\section*{Positron annihilation in jellium: the rate and the limits of the enhancement factor}

A positron in a metal survives until it annihilates with an electron, so its lifetime measures the electron density at its own position. Because the positron attracts electrons, this density differs from the mean density by an enhancement factor $\gamma$. We derive the annihilation rate in terms of $\gamma$, the slope of the electron cloud at the positron, and the behaviour of $\gamma$ at high and at low density. We then evaluate the lifetime for a model metal.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The metal is jellium: $N$ electrons move in a rigid, uniform, neutralising background of positive charge, with no ion cores. They fill a periodic box of volume $\Omega$, and both $N$ and $\Omega$ are taken to infinity at fixed density $n=N/\Omega$.
\item One positron is added, with the electron mass $m$ and the charge $+e$. All particles are nonrelativistic and interact through Coulomb forces, which do not depend on spin. The electrons have total spin zero.
\item The temperature is zero, and the system is in its ground state unless another state is named. It stays in that state until the positron annihilates. The survival probability is then $\exp(-\lambda t)$, with rate $\lambda$ and lifetime $\tau=1/\lambda$.
\item Annihilation yields two photons and is treated in lowest order in the fine-structure constant $\alpha$. It is a contact process: its rate is proportional to the probability density for finding an electron and the positron at the same point.
\end{enumerate}

The density is expressed by the pure number $r_s$, the radius of the sphere that holds one electron on average, in units of the Bohr radius $a_0$. Without interactions the electrons fill all plane waves up to the Fermi wave number $k_F=(3\pi^2n)^{1/3}$, so that
\begin{equation}
n=\frac{3}{4\pi r_s^3a_0^3},\qquad k_Fa_0=\left(\frac{9\pi}{4}\right)^{1/3}\frac{1}{r_s}.
\label{eq:rs}
\end{equation}
Small $r_s$ means high density. Rates are written in SI units. For the wave mechanics we use atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, in which lengths are measured in $a_0$ and energies in the hartree $E_h$. We restore $a_0$ in the results.

\subsection*{From the cross section to the rate}

Consider an electron and a positron in plane waves with relative speed $v$ much smaller than the speed of light $c$. Their two-photon cross section, averaged over spins, is given by Dirac's formula
\begin{equation}
\sigma=\frac{\pi r_0^2c}{v},\qquad r_0=\frac{e^2}{4\pi\varepsilon_0mc^2}=\alpha^2a_0,
\end{equation}
where $r_0$ is the classical electron radius. Electrons of density $n$ present a flux $nv$ to the positron, and the rate is $\sigma nv=\pi r_0^2c\,n$. The speed cancels, so slow and fast electrons contribute alike. This fixes the constant of proportionality in premise 4.

The spin dependence follows from a selection rule. A pair at contact has zero orbital angular momentum. Charge-conjugation symmetry then allows decay into two photons from the spin singlet and forbids it from the triplet. The singlet is one of four spin states, so its coefficient is four times the average. The rate is therefore the expectation value
\begin{equation}
\lambda=4\pi r_0^2c\,\Big\langle\sum_i\delta(\mathbf r_i-\mathbf r_p)\Big(\tfrac14-\mathbf s_i\cdot\mathbf s_p\Big)\Big\rangle .
\end{equation}
Here $i$ labels the electrons, $p$ labels the positron, and the spins $\mathbf s$ are in units of $\hbar$. The product $\mathbf s_i\cdot\mathbf s_p$ equals $-3/4$ in the singlet and $1/4$ in the triplet, so the last bracket is one for the singlet and zero for the triplet.

The operator $\sum_i\delta(\mathbf r_i-\mathbf r_p)\,\mathbf s_i$ turns like a vector when all electron spins are rotated together. A state of total electron spin zero is unchanged by such rotations, so this vector has zero expectation value. The spin product drops out and the factor $1/4$ remains.

Now define the electron--positron pair correlation function $g(r)$, such that $ng(r)$ is the mean electron density at a distance $r$ from the positron:
\begin{equation}
ng(r)=\Big\langle\sum_i\delta(\mathbf r_i-\mathbf r_p-\mathbf r)\Big\rangle,\qquad \gamma=g(0).
\label{eq:g}
\end{equation}
An average over the directions of $\mathbf r$ is understood. We call $n\gamma$ the contact density; independent particles have $\gamma=1$. With Eq.~\eqref{eq:rs} and $r_0=\alpha^2a_0$ the rate becomes
\begin{equation}
\lambda=\pi r_0^2c\,n\gamma=\lambda_1\frac{\gamma}{r_s^3},\qquad
\lambda_1=\frac{3\alpha^4c}{4a_0}=12.0\ \mathrm{ns}^{-1}.
\label{eq:rate}
\end{equation}
The many-body problem is thus reduced to finding one function, $\gamma(r_s)$.

\subsection*{The cusp at the positron}

Let one electron approach the positron, with separation $\mathbf r$. Hold the centre of mass of this pair fixed, and keep all other particles at fixed, distinct positions. The reduced mass of the pair is $1/2$, so its relative kinetic energy is $-\nabla^2$. The Schr\"odinger equation reads
\begin{equation}
\Big(-\nabla^2-\frac1r\Big)\Psi+H'\Psi=E\Psi,
\end{equation}
where $H'$ collects the remaining kinetic and Coulomb terms, none of which is singular at $r=0$. Near contact the wave function has Kato's form
\begin{equation}
\Psi=\Psi_0+\Psi_1r+\mathbf w\cdot\mathbf r+O(r^2),
\end{equation}
with coefficients that depend on the coordinates held fixed. Since $\nabla^2r=2/r$ and $\nabla^2(\mathbf w\cdot\mathbf r)=0$, the terms of the Schr\"odinger equation that diverge at contact add up to $-(2\Psi_1+\Psi_0)/r$. The right side is finite, so they must cancel, and $\Psi_1=-\Psi_0/2$.

Square the wave function and average over the directions of $\mathbf r$. The term linear in $\mathbf w$ averages to zero, which leaves $|\Psi_0|^2(1-r)$ to first order in $r$. Integration over the other coordinates preserves the factor $1-r$, and hence
\begin{equation}
g'(0)=-\frac{g(0)}{a_0}.
\label{eq:cusp}
\end{equation}
This is the cusp condition, and it holds at every density. It fixes the relative slope of the cloud at the positron and leaves the height $\gamma$ open. We now find the height in two limits and check each against the cusp.

\subsection*{High density: scattering into unblocked states}

Distances between particles scale as $r_s$. Kinetic energies therefore scale as $r_s^{-2}$ and Coulomb energies as $r_s^{-1}$, and their ratio is proportional to $r_s$. High density means weak coupling, and we calculate $\gamma$ to first order in the Coulomb interaction.

\paragraph{The perturbed state.}
In the unperturbed state $|0\rangle$ the electrons fill the Fermi sphere and the positron has zero momentum. As Fourier series, the electron--positron attraction $V$ and the contact operator $D=\sum_i\delta(\mathbf r_i-\mathbf r_p)$ are
\begin{equation}
V=-\frac1\Omega\sum_{\mathbf q\ne0}\frac{4\pi}{q^2}\sum_i e^{\mathrm i\mathbf q\cdot(\mathbf r_i-\mathbf r_p)},\qquad
D=\frac1\Omega\sum_{\mathbf q}\sum_i e^{\mathrm i\mathbf q\cdot(\mathbf r_i-\mathbf r_p)} .
\end{equation}
The $\mathbf q=0$ term of $V$ is cancelled by the background, and that of $D$ is the constant $n$. Each other term moves an electron from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$ without changing its spin, while the positron recoils with momentum $-\mathbf q$. The initial state must be occupied, $k<k_F$. The Pauli principle requires the final state to be empty, or unblocked, so $k'>k_F$.

Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf k'$. The squared momentum transfer and the excitation energy $\Delta$, which includes the recoil, are
\begin{equation}
q^2=k'^2+k^2-2kk'\mu,\qquad
\Delta=\frac{k'^2-k^2}{2}+\frac{q^2}{2}=k'^2-kk'\mu .
\label{eq:delta}
\end{equation}
Both are positive because $k'>k$. First-order perturbation theory mixes each excited state into $|0\rangle$ with an amplitude equal to the matrix element of $V$ divided by $-\Delta$:
\begin{equation}
C_{\mathbf k\mathbf k'}=\frac{4\pi}{\Omega\,q^2\Delta}.
\end{equation}
The phases are chosen so that the matrix element of $D$ between $|0\rangle$ and each of these states is $1/\Omega$. All amplitudes are positive, so they all raise the contact density.

The repulsion between electrons also mixes states into $|0\rangle$ at first order, but in those states the positron is still at rest. The terms of $D$ with $\mathbf q\ne0$ change the positron momentum and cannot connect them to $|0\rangle$. The constant term cannot either, because they are orthogonal to $|0\rangle$. The repulsion therefore makes no first-order contribution to $\gamma$.

\paragraph{The contact density.}
The norm of the state changes at second order. At first order, $\langle D\rangle$ consists of $n$ and two equal cross terms:
\begin{equation}
n\gamma=n+\frac2\Omega\sum_{\mathrm{spin}}\ \sum_{k<k_F}\ \sum_{k'>k_F}C_{\mathbf k\mathbf k'} .
\end{equation}
Replace the sum over $\mathbf k'$ by $\Omega\int d^3k'/(2\pi)^3$ and divide by $n=N/\Omega$. The sum over the $N$ occupied states, divided by $N$, is an average over the Fermi sphere. Thus
\begin{equation}
\gamma=1+\frac{3}{k_F^3}\int_0^{k_F}k^2\eta(k)\,dk,\qquad
\eta(k)=\frac{1}{\pi^2}\int_{k'>k_F}\frac{d^3k'}{q^2\Delta},
\label{eq:avg}
\end{equation}
where $\eta(k)$ is the relative gain in contact density for an electron of wave number $k$.

\paragraph{The angular integral.}
Equation~\eqref{eq:delta} gives $2\Delta-q^2=k'^2-k^2$, which does not depend on the angle. This allows the partial fractions
\begin{equation}
\frac{1}{q^2\Delta}=\frac{1}{k'^2-k^2}\left(\frac{2}{q^2}-\frac1\Delta\right).
\end{equation}
Both $q^2$ and $\Delta$ are linear in $\mu$, so each term integrates to a logarithm:
\begin{equation}
\int_{-1}^{1}\frac{d\mu}{q^2}=\int_{-1}^{1}\frac{d\mu}{\Delta}=\frac{L(k/k')}{kk'},\qquad
L(x)=\ln\frac{1+x}{1-x}.
\end{equation}
The bracket in the partial fractions therefore integrates to $L(k/k')/kk'$. With $d^3k'=2\pi k'^2\,dk'\,d\mu$ we obtain
\begin{equation}
\eta(k)=\frac{2}{\pi k}\int_{k_F}^{\infty}\frac{k'L(k/k')}{k'^2-k^2}\,dk'
=\frac{2}{\pi k}\int_0^{k/k_F}\frac{L(x)\,dx}{x(1-x^2)} .
\end{equation}
The second form uses the substitution $x=k/k'$, for which $dk'=-k\,dx/x^2$.

\paragraph{The average over the Fermi sphere.}
Insert this into Eq.~\eqref{eq:avg} and put $u=k/k_F$. The integrand is positive, so the order of integration may be exchanged:
\begin{equation}
\gamma-1=\frac{6}{\pi k_F}\int_0^1\frac{L(x)\,dx}{x(1-x^2)}\int_x^1u\,du
=\frac{3}{\pi k_F}\int_0^1\frac{L(x)}{x}\,dx .
\end{equation}
The inner integral, $(1-x^2)/2$, has cancelled the factor that vanishes at the Fermi surface. The last integral follows term by term from the series $L(x)=2\sum_{j\ge0}x^{2j+1}/(2j+1)$:
\begin{equation}
\int_0^1\frac{L(x)}{x}\,dx=2\sum_{j=0}^{\infty}\frac{1}{(2j+1)^2}=\frac{\pi^2}{4}.
\end{equation}
The first-order term is thus finite although the interaction was not screened. Restoring $a_0$ and using Eq.~\eqref{eq:rs}, we have
\begin{equation}
\gamma=1+\frac{3\pi}{4k_Fa_0}=1+Ar_s,\qquad
A=\frac{3\pi}{4}\left(\frac{4}{9\pi}\right)^{1/3}=1.23.
\label{eq:high}
\end{equation}
The premise of this result is weak coupling, $Ar_s\ll1$. The factor $\gamma$ tends to one as $r_s\to0$, while the rate $\lambda_1(r_s^{-3}+Ar_s^{-2})$ grows without bound.

\paragraph{Check against the cusp.}
For $g(r)$ at finite $r$, the integrand in Eq.~\eqref{eq:avg} gains the factor $\sin(qr)/qr$, the directional average of a plane wave. For $q>2k_F$ no final state is blocked. There $\Delta=q^2+\mathbf k\cdot\mathbf q$, and the average of $1/q^2\Delta$ over the Fermi sphere is $q^{-4}+O(q^{-6})$. The remainder, and any finite range of $q$, change $g$ at order $r^2$. The term linear in $r$ comes from the $q^{-4}$ tail, and with $t=qr$ it is
\begin{equation}
g(r)-g(0)\simeq\frac{4r}{\pi}\int_0^\infty\left(\frac{\sin t}{t}-1\right)\frac{dt}{t^2}=-r .
\end{equation}
Two integrations by parts reduce the integral to $-\frac12\int_0^\infty(\sin t/t)\,dt=-\pi/4$. The slope is $-1/a_0$, as Eq.~\eqref{eq:cusp} requires at first order, where $g(0)$ on its right side is replaced by one.

\subsection*{Low density: a bound positron}

For large $r_s$ we add a premise. The positron belongs to a bound cluster whose internal wave function tends to that of the isolated cluster as $n\to0$, and the contact density from electrons outside the cluster tends to zero. If $n_c$ is the contact density of the isolated cluster, then $n\gamma\to n_c$, and Eqs.~\eqref{eq:rs} and \eqref{eq:rate} give
\begin{equation}
\gamma\simeq\frac{4\pi}{3}\,n_ca_0^3\,r_s^3,\qquad \lambda\to\pi r_0^2c\,n_c .
\label{eq:cluster}
\end{equation}
The enhancement factor diverges because a fixed contact density is divided by a vanishing mean density. The rate stays finite.

\paragraph{Positronium.}
Take the cluster to be positronium, the neutral atom of one electron and the positron. Its relative motion is the hydrogen problem with reduced mass $1/2$, and its lowest state obeys
\begin{equation}
\Big(-\nabla^2-\frac1r\Big)\psi=-\frac14\psi,\qquad \psi(r)=\frac{e^{-r/2}}{\sqrt{8\pi}} .
\end{equation}
With $a_0$ restored, the cloud around the positron is
\begin{equation}
ng(r)=\frac{e^{-r/a_0}}{8\pi a_0^3}.
\label{eq:cloud}
\end{equation}
It integrates to one electron and satisfies the cusp condition~\eqref{eq:cusp}. Its contact density is $n_c=1/(8\pi a_0^3)$, so Eq.~\eqref{eq:cluster} becomes
\begin{equation}
\gamma\simeq\frac{r_s^3}{6},\qquad
\lambda\to\lambda_{\mathrm{Ps}}=\frac{\lambda_1}{6}=\frac{\alpha^4c}{8a_0}=2.01\ \mathrm{ns}^{-1}.
\label{eq:low}
\end{equation}
The corresponding lifetime is $\tau_{\mathrm{Ps}}=498$ ps. This rate is a spin average, because by premise 2 the bound electron has no preferred spin direction. The singlet atom has weight $1/4$ and decays at $4\lambda_{\mathrm{Ps}}=8.03\ \mathrm{ns}^{-1}$. The triplet has weight $3/4$ and no two-photon decay.

\paragraph{The neutral cluster is a separate premise.}
Lowest energy does not select the neutral atom, as the variational principle shows. For two electrons at positions $\mathbf r_1$ and $\mathbf r_2$ measured from the positron, with zero total momentum, the Hamiltonian is
\begin{equation}
H=-\nabla_1^2-\nabla_2^2-\nabla_1\cdot\nabla_2-\frac1{r_1}-\frac1{r_2}+\frac{1}{|\mathbf r_1-\mathbf r_2|}.
\end{equation}
Put the two electrons in a spin singlet with the trial function $\phi_a(r_1)\phi_b(r_2)+\phi_b(r_1)\phi_a(r_2)$, where $\phi_a(r)=(a^3/\pi)^{1/2}e^{-ar}$. The term $\nabla_1\cdot\nabla_2$ has zero expectation value because the orbitals are spherical. With $\beta=a+b$, the radial integrals are
\begin{equation}
S=\langle\phi_a|\phi_b\rangle=\frac{8(ab)^{3/2}}{\beta^3},\qquad
\Big\langle\phi_a\Big|-\nabla^2-\frac1r\Big|\phi_b\Big\rangle=S\Big(ab-\frac\beta2\Big).
\end{equation}
Setting $b=a$ gives the diagonal element $a^2-a$. By Poisson's equation the cloud $\phi_b^2$ produces the potential $[1-(1+br)e^{-2br}]/r$, and its average over $\phi_a^2$ is the direct repulsion $J=ab(a^2+3ab+b^2)/\beta^3$. Since $\phi_a\phi_b=S\phi_{\beta/2}^2$, the same formula gives the exchange repulsion $5\beta S^2/16$. Adding the direct and exchange terms and dividing by the norm yields
\begin{equation}
\langle H\rangle=\frac{a^2+b^2-\beta+J+S^2\,(2ab-11\beta/16)}{1+S^2}.
\end{equation}
For $a=1/2$ and $b=1/8$ this is $-0.2561\,E_h$, below the energy $-E_h/4$ of positronium and a distant electron at rest. A second electron is therefore bound by at least $0.16$ eV.

The cost of taking that electron from the gas vanishes as $r_s\to\infty$, together with the kinetic and Coulomb energies per electron. The dilute ground state therefore comes under Eq.~\eqref{eq:cluster} with the contact density of its own cluster. The coefficient $1/6$ and the rate $\lambda_{\mathrm{Ps}}$ in Eq.~\eqref{eq:low} belong to a positron held by one electron, and we call this the positronium limit.

\subsection*{Joining the two limits}

A polynomial in $r_s$ that has both the high-density form~\eqref{eq:high} and the positronium limit~\eqref{eq:low} must be a cubic. The limits fix three of its four coefficients:
\begin{equation}
\gamma_B(r_s)=1+Ar_s+Br_s^2+\frac{r_s^3}{6}.
\label{eq:interp}
\end{equation}
We adopt this form as an interpolation model, with $B$ as a free parameter. For the assumed value $B=0$, Eq.~\eqref{eq:rate} gives
\begin{equation}
\lambda=\lambda_1\left(\frac{1}{r_s^3}+\frac{A}{r_s^2}+\frac16\right).
\label{eq:model}
\end{equation}
The first two terms fall as $r_s$ grows, so the model lifetime rises steadily towards $\tau_{\mathrm{Ps}}$ as the density is lowered. Since $n\propto r_s^{-3}$ and $\tau=1/\lambda$, its sensitivity to density is
\begin{equation}
\frac{d\ln\tau}{d\ln n}=\frac13\,\frac{d\ln\lambda}{d\ln r_s}=-\frac{1+2Ar_s/3}{1+Ar_s+r_s^3/6}.
\label{eq:sens}
\end{equation}
This lies between $-1$, the value for independent particles, and zero, the value for a bound positron. In the model, a fall in the mean density is partly offset by a rise in the enhancement.

\subsection*{Numerical illustration: a model of lithium}

Represent lithium by jellium with an assumed $r_s=3.25$, which corresponds to $n=4.69 \times 10^{22}\ \mathrm{cm}^{-3}$. The results below are those of this model metal. Suppose also that a lifetime reading of $291$ ps is given for it as a made-up datum. Equation~\eqref{eq:rate}, in the form $\tau=r_s^3/(\lambda_1\gamma)$, converts each enhancement factor into a lifetime and the reading into an enhancement factor.

\begin{center}
\begin{tabular}{lcc}
\hline
Description & $\gamma$ & $\tau$ (ps)\\
\hline
Independent particles & $1$ & $2849$\\
First order, Eq.~\eqref{eq:high} & $4.99$ & $571$\\
Positronium limit, Eq.~\eqref{eq:low} & $5.72$ & $498$\\
Interpolation~\eqref{eq:interp} with $B=0$ & $10.7$ & $266$\\
Given reading & $9.79$ & $291$\\
\hline
\end{tabular}
\end{center}

This density meets the premise of neither limit. The first-order term is $Ar_s=3.99$, which is larger than one. The positronium cloud~\eqref{eq:cloud}, integrated from the radius $r_sa_0$ outwards, has the fraction $e^{-r_s}(1+r_s+r_s^2/2)=0.37$ of its charge outside the sphere allotted to one electron, so it overlaps the surrounding gas. Each limit taken alone gives a smaller $\gamma$ than the reading requires.

Where does one limit give way to the other? The plot shows $\gamma$ against $r_s$ on logarithmic axes: the interpolation with $B=0$ follows the first-order form $1+Ar_s$ at small $r_s$ and approaches the positronium limit $r_s^3/6$ at large $r_s$. The two limiting forms cross near $r_s=3.1$, so the model metal at $r_s=3.25$ lies in the crossover, with its reading above both forms and slightly below the interpolation.

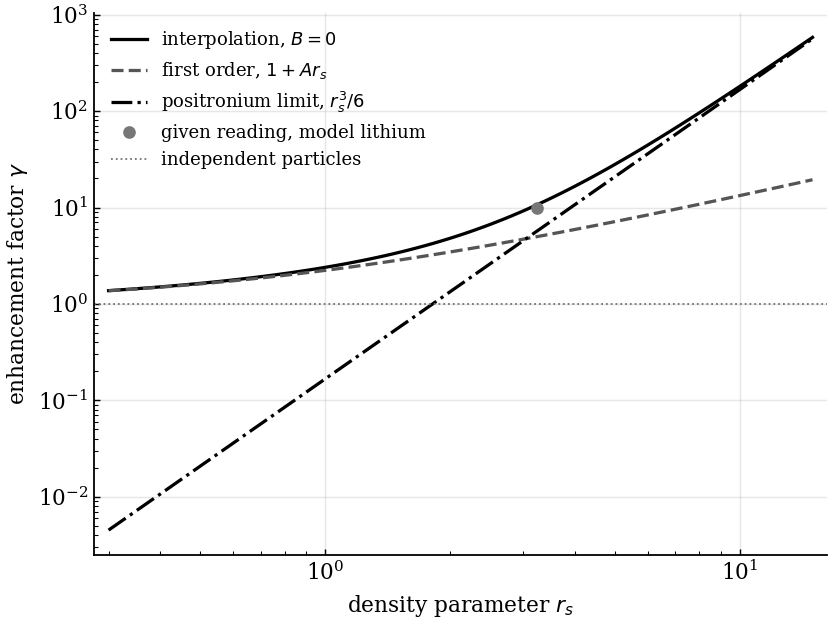

The interpolated rate~\eqref{eq:model} is $3.76\ \mathrm{ns}^{-1}$, and its lifetime is $8.6$ percent shorter than the reading. Its sensitivity~\eqref{eq:sens} is $-0.34$, so a fall of one percent in density lengthens the model lifetime by $0.91$ ps. Choosing $B=-0.087$ in Eq.~\eqref{eq:interp} reproduces the reading and keeps both limits. With that choice the electron density at the positron is $9.79$ times the mean density of the model metal and $1.71$ times the contact density of positronium.